**Best metal share of the vertical layer pitch**

**Result**

A word line is a uniform strip of length L and metal resistivity ρ, repeated at vertical pitch h. Its slot of height g holds, above and below the metal, a liner of thickness t and a blocking film of thickness b. Oxide of thickness a = h − g ≥ 0 separates the slots. The relative permittivities are κ (oxide) and κ_b (film), with r = κ/κ_b.

Premises: the liner shares the metal's potential but carries no current along the line; ρ is constant; the capacitance is that of parallel plates to the two neighbouring planes, both held at fixed potential. RC means total resistance times total capacitance.

At fixed h ≥ h_c = 2t + 2b(1 + r), RC is least for

g* = h/2 + t + b(1 + r),
metal share m*/h = 1/2 − [t + b(1 − r)]/h.

The metal thickness then equals the oxide-equivalent dielectric thickness s = a + 2rb. For b = 0 this gives g* = h/2 + t, with equal thicknesses of metal and dielectric.

**Scaling**

For strip width w, R ∝ ρL/w and C ∝ ε₀κwL. The remaining factors depend on h, g, t, b and r alone, and ρε₀κ is a time, so RC = ρε₀κ(L/h)² F(g/h, t/h, b/h, r). With Γ = 2ρε₀κL², M = h − 2t − 2b > 0 and A = M + 2rb, the least value is

- h ≥ h_c: RC* = 4Γ/A²
- h ≤ h_c, b > 0: RC* = Γ/(2rbM), at g = h.

**Regimes**

One parameter varies at a time, with κ fixed and b > 0 at the large-t, large-b, large-r and small-h ends.

- Pitch: for large h, RC* ≈ (4Γ/h²){1 + 4[t + b(1 − r)]/h}. Below h_c, RC* grows as 1/M.
- Liner: if h > 2b(1 + r), small t multiplies RC* by 1 + 4t/[h − 2b(1 − r)], and the crossover is t_c = h/2 − b(1 + r); beyond it RC* grows as 1/M.
- Film: small b multiplies RC* by 1 + 4b(1 − r)/(h − 2t). Crossover: b_c = (h/2 − t)/(1 + r). Near b₁ = h/2 − t, with q = b₁ − b, RC* ≈ Γ(1 + q/b₁)/(4rb₁q).
- Permittivity ratio: for small r, RC* ≈ (4Γ/M²)(1 − 4rb/M). Beyond r_c = M/(2b), RC* = Γ/(2rbM).
- Slot: for g = g* + δ, RC/RC* = 1/(1 − 4δ²/A²) ≈ 1 + 4δ²/A² when h ≥ h_c. For thin metal, RC ≈ Γ(1 + m/A)/(mA).

**Proof**

The resistance is R = ρL/(wm). Summing the voltage drops across film, oxide and film gives C = 2ε₀κwL/s. Hence RC = Γ/(ms), where m = g − 2t − 2b and s = h − g + 2rb.

The sum m + s = A does not depend on g. With m = A/2 + δ and s = A/2 − δ, ms = A²/4 − δ², which is greatest at δ = 0. This gives g* and 4Γ/A².

The slot must satisfy g* ≤ h, which is h ≥ h_c. Otherwise d(ms)/dg = s − m is positive up to g = h, where m = M and s = 2rb. Both branches give Γ/(2rb)² at h_c.

The small-parameter corrections follow from (1 − z)⁻² = 1 + 2z + O(z²); those for the slot offset δ, for thin metal and for b near b₁ follow from (1 − z)⁻¹ = 1 + z + O(z²).

**Numbers**

Model of a tungsten line with liner and aluminium oxide film, all inputs assumed: h = 50 nm, t = 2 nm, b = 3 nm, κ = 4, κ_b = 9, ρ = 1.5 × 10⁻⁷ Ω m, L = 1 mm.

- Slot: 31.3 nm
- Metal: 21.3 nm, a share of 0.427
- Oxide: 18.7 nm
- RC*: 23.3 ns
- Crossovers: h_c = 12.7 nm, t_c = 20.7 nm, b_c = 15.9 nm, r_c = 6.67

The model pitch lies above h_c, so the equal-thickness branch applies.

Metal share m/h is varied in the plot through the slot height g, with h = 50 nm, t = 2 nm, b = 3 nm, κ = 4, κ_b = 9, ρ = 1.5 × 10⁻⁷ Ω m and L = 1 mm held fixed. RC has a flat minimum at a share of 0.427 and rises on both sides, reaching 99.6 ns at the right edge, where g = h and no oxide is left.

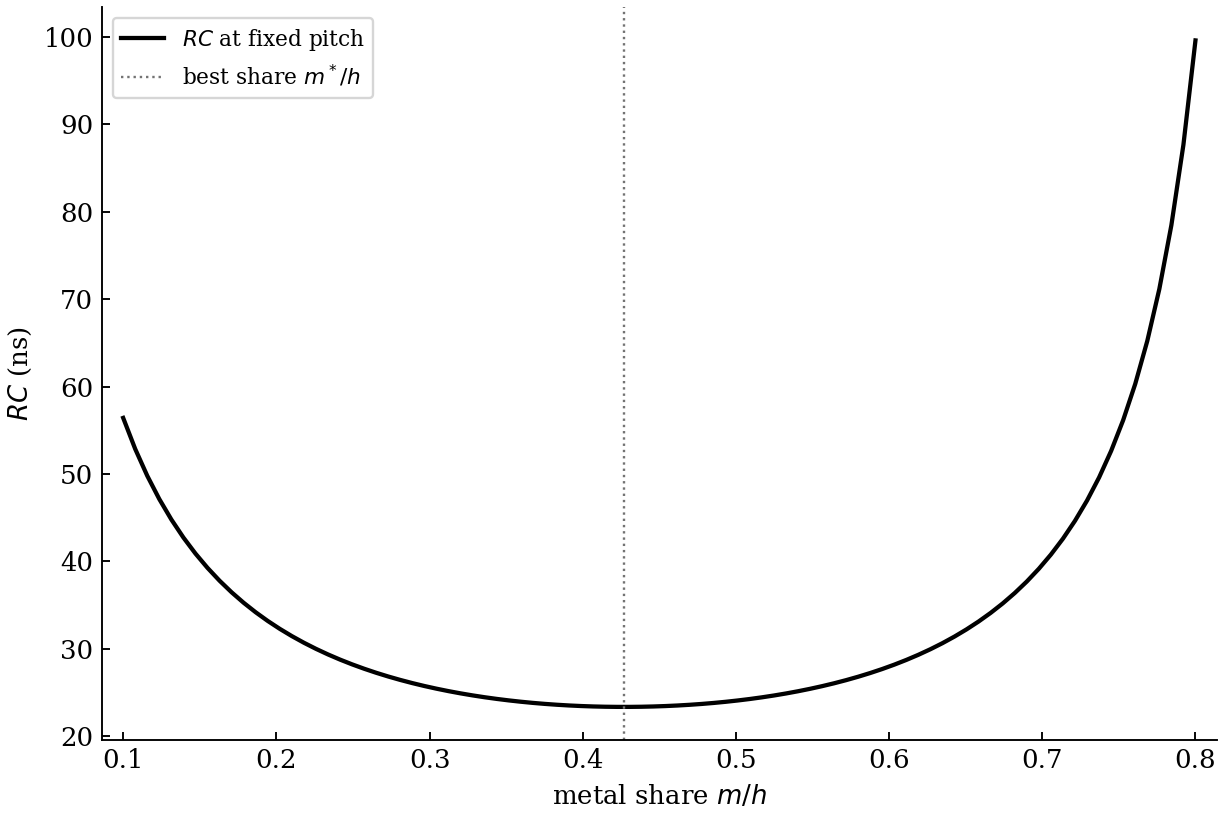

